The elliptical growth law behind a quarter-ellipse film edge

A film that grows on a pad and not on the surface beside it still spreads over that surface from the pad edge. If the growth per cycle follows an elliptical law in the surface orientation, the edge of the film is a quarter-ellipse. This tutorial examines that law: where it enters the derivation, what replaces the result when the law is relaxed, and how much the edge area then changes for a model of textured Ru grown from a line edge.

1. Conventions and premises

The line edge runs perpendicular to the cross-section and passes through the origin. The coordinate x points away from the line, over the non-growth surface, and z points upward. The line top and the non-growth surface both lie at z = 0, so the edge is flush.

The angle a is measured from the vertical to the outward normal of the film surface. The top face has a = 0 and a vertical side face has a = π/2. The growth per cycle along the normal is g(a), with g(0) = Gv and g(π/2) = Gl. A prime denotes a derivative with respect to a.

The premises are:

• The edge is straight, and growth begins with the first cycle.
• The non-growth surface adds no film of its own.
• The texture keeps a fixed direction in space, so g depends on a alone and is the same in every cycle.
• The edge acts as the limit of a small rounded edge that offers every orientation from a = 0 to a = π/2.
• The film has not met a neighbouring film.

The edge area A is the cross-sectional film area at x > 0, on one side of the line.

2. Where the elliptical law enters

After n cycles, the tangent line with normal angle a has advanced a distance n g(a) from the origin. Its equation is

x sin a + z cos a = n g(a).

The film outline is the envelope of these lines. Differentiating with respect to a at fixed x and z gives

x cos a − z sin a = n g′(a).

Solving the two equations gives the outline:

x = n (g sin a + g′ cos a)
z = n (g cos a − g′ sin a).

No particular form of g has been used so far. The elliptical law now enters:

g₀(a)² = Gv² cos² a + Gl² sin² a.

Its derivative is g₀′ = (Gl² − Gv²) sin a cos a / g₀. Substitution gives

x = n Gl² sin a / g₀
z = n Gv² cos a / g₀.

Therefore

(x / (n Gl))² + (z / (n Gv))² = 1.

The outline is a quarter-ellipse with overhang n Gl and height n Gv. Its area is

A₀ = π Gl Gv n² / 4.

The values of Gv and Gl fix the two ends of the outline. The elliptical law supplies everything between them.

3. Relaxing the law

Written in terms of the double angle, the elliptical law is

g₀² = (Gv² + Gl²)/2 + [(Gv² − Gl²)/2] cos 2a.

Suppose that g² is symmetric under a → −a and under a → π − a. Its Fourier series then contains the terms cos 2a, cos 4a, cos 6a and so on. The elliptical law stops at cos 2a, so the next term to admit is cos 4a.

A term b cos 4a alone would shift both Gv² and Gl² by b. Subtracting the constant b keeps them fixed and leaves b (cos 4a − 1) = −2b sin² 2a. With κ = −2b, the relaxed law is

g² = g₀² + κ sin² 2a.

The coefficient κ has the unit of a squared growth per cycle. The added term and its slope both vanish at a = 0 and at a = π/2. The outline equations then give the same height n Gv and the same overhang n Gl as before, for any κ in the range derived in section 6. Height and overhang therefore carry no information about κ.

The diagonal orientation a = π/4 does carry it. There the elliptical law gives

gE = √[(Gv² + Gl²)/2].

Let the actual diagonal growth be (1 + ε) gE. Then

κ = [(1 + ε)² − 1] (Gv² + Gl²)/2,

which is κ = ε (Gv² + Gl²) to first order in ε.

4. The area for a general growth law

Differentiating the outline equations gives

dx = n (g + g″) cos a da
dz = −n (g + g″) sin a da.

The straight lines from the origin to the two ends of the outline contribute nothing to the area integral ½ ∫ (z dx − x dz). What remains is

A = (n²/2) ∫ g (g + g″) da, from a = 0 to π/2.

Since g′ vanishes at both limits, integration by parts gives the equivalent form

A = (n²/2) ∫ (g² − g′²) da.

Now write g = g₀ + γ, with γ small. The part of A that is linear in γ is

ΔA = n² ∫ (g₀ γ − g₀′ γ′) da.

A second integration by parts, with g₀′ = 0 at both limits, gives

ΔA = n² ∫ γ (g₀ + g₀″) da.

For the elliptical law,

g₀ + g₀″ = Gv² Gl² / g₀³.

This factor is the weight with which a growth error at each orientation enters the area. It is larger where g₀ is smaller. Between the side face and the top face the weight changes by the factor (Gv/Gl)³. For Gl/Gv = 0.5 this factor is 8, so an error in growth near the side face counts more than an equal error near the top face.

5. The first correction

To first order in κ, the change in growth is γ = κ sin² 2a / (2 g₀). Hence

ΔA = (n² κ Gv² Gl² / 2) ∫ (sin² 2a / g₀⁴) da.

Put t = tan a. The integral becomes

4 ∫ t² dt / [(1 + t²)(Gv² + Gl² t²)²], from t = 0 to ∞.

For Gv ≠ Gl, let D = Gv² − Gl². Partial fractions give the integrand, without the factor 4, as

−1 / [D² (1 + t²)] + Gl² / [D² (Gv² + Gl² t²)] + Gv² / [D (Gv² + Gl² t²)²].

The three terms integrate to

−π / (2D²), π Gl / (2 D² Gv) and π / (4 D Gv Gl).

Over the common denominator 4 D² Gv Gl, their sum has the numerator

π (−2 Gv Gl + 2 Gl² + Gv² − Gl²) = π (Gv − Gl)².

Since D = (Gv − Gl)(Gv + Gl), the full integral, with the factor 4 restored, is

∫ (sin² 2a / g₀⁴) da = π / [Gv Gl (Gv + Gl)²].

The case Gv = Gl follows by continuity. The area change is therefore

ΔA = π n² κ Gv Gl / [2 (Gv + Gl)²].

Dividing by A₀ gives

ΔA / A₀ = 2κ / (Gv + Gl)².

In terms of the diagonal deviation, to first order,

ΔA / A₀ = S ε, with S = 2 (Gv² + Gl²) / (Gv + Gl)².

The difference 2 (Gv² + Gl²) − (Gv + Gl)² equals (Gv − Gl)², so S is at least 1. It equals 1 for Gv = Gl and exceeds 1 when the two rates differ. The sign is direct: faster diagonal growth fills out the shoulder of the film and adds area, while slower diagonal growth removes it.

6. The range of κ for a smooth outline

The outline runs forward without folding if g + g″ stays positive. With c = cos 2a, the relaxed law gives g + g″ = N / g³, where

N = Gv² Gl² + κ [(Gv² + Gl²)(3c² − 1) + 2 (Gv² − Gl²) c³] − 3κ² (1 − c²)².

Its derivative has a compact form:

dN/dc = 12 κ c g².

Since g² is positive, the sign of the derivative follows from κ and c. For κ > 0 the minimum of N lies at c = 0, the diagonal orientation. The condition is

Gv² Gl² − κ (Gv² + Gl²) − 3κ² > 0.

For κ < 0 the minimum lies at an end of the range. The end values are Gv² (Gl² + 4κ) at c = 1 and Gl² (Gv² + 4κ) at c = −1. With Gl < Gv, the first reaches zero sooner, and the condition is κ > −Gl²/4. This condition also keeps g² positive, because g₀² is at least Gl².

For Gl/Gv = 0.5, the two limits correspond to diagonal deviations of −5.13 % and +11.2 %. Between them the area formulas of section 4 describe the film outline. Beyond them g + g″ changes sign, the parametrized curve reverses direction, and it no longer represents the film surface.

7. Size of the correction for the Ru line edge

The setting fixes Gl/Gv = 0.5. Take 200 cycles, an assumed vertical growth of Gv = 0.05 nm per cycle and an assumed diagonal deviation of magnitude 3 %, considered with both signs. The resulting lengths and areas belong to this model film.

The elliptical law gives:

• Height: 10 nm
• Overhang: 5 nm
• Edge area A₀: 39.3 nm² per side

The sensitivity factor is S = 1.11. For the positive deviation, the first-order area change is 3.33 %, or 1.31 nm² per side. For the negative deviation it has the same magnitude and the opposite sign.

The integral A = (n²/2) ∫ (g² − g′²) da, evaluated with the relaxed law and the full relation between κ and ε, tests the first-order result:

• ε = +3 %: first order +3.33 %, full integral +3.15 %
• ε = −3 %: first order −3.33 %, full integral −3.52 %

In both cases the first-order value lies within one tenth of its own magnitude from the full integral. The higher-order terms lower the area for both signs: they reduce the gain from fast diagonal growth and deepen the loss from slow diagonal growth.

The diagonal deviation ε is varied within the smooth-outline range of section 6, at fixed Gl/Gv = 0.5, and the relative area change is plotted to first order and from the full integral. The two curves touch at ε = 0, and the full integral falls further below the first-order line as ε moves away from zero in either direction.

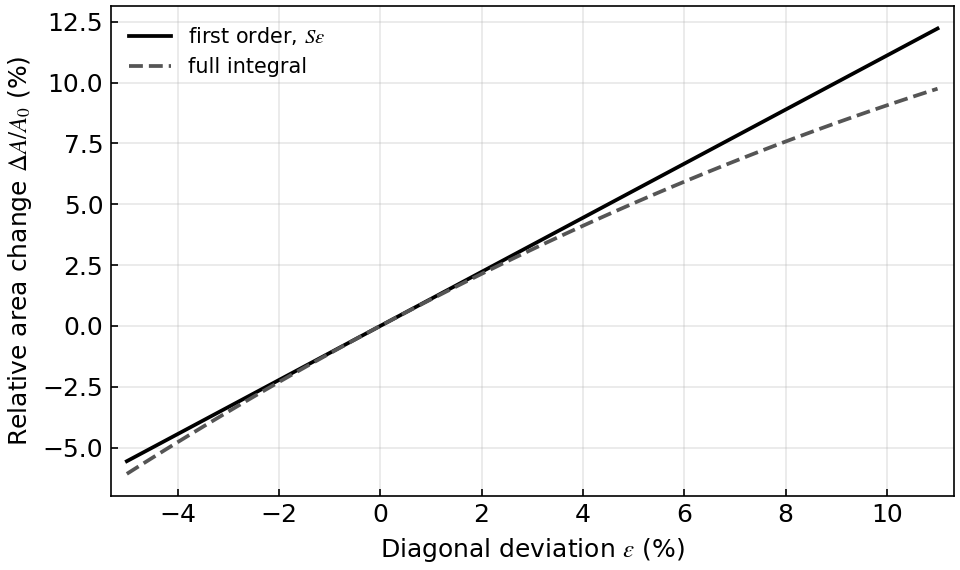

8. Using the correction on a cross-section

The correction can be expressed in three lengths, without a cycle count. Let H be the film height, L the overhang, and d the largest value of (x + z)/√2 on the outline. This d is the distance from the pad edge to the tangent line with a = π/4, so d = n (1 + ε) gE. The elliptical law predicts

dE = √[(H² + L²)/2].

It follows that ε = d/dE − 1, and the corrected area to first order is

A = (π H L / 4) [1 + S (d/dE − 1)], with S = 2 (H² + L²) / (H + L)².

For the model film, dE = 7.91 nm. The positive deviation raises d to 8.14 nm, a shift of 0.237 nm, while H and L stay the same.

The same relation turns an area tolerance into a requirement on the growth law. If, for Gl/Gv = 0.5, the area may differ from the quarter-ellipse value by at most 2 %, the first-order result requires the magnitude of ε to stay at or below 1.80 %. Within the relaxed law, the distance d, added to the height and the overhang, thus tests whether κ is zero.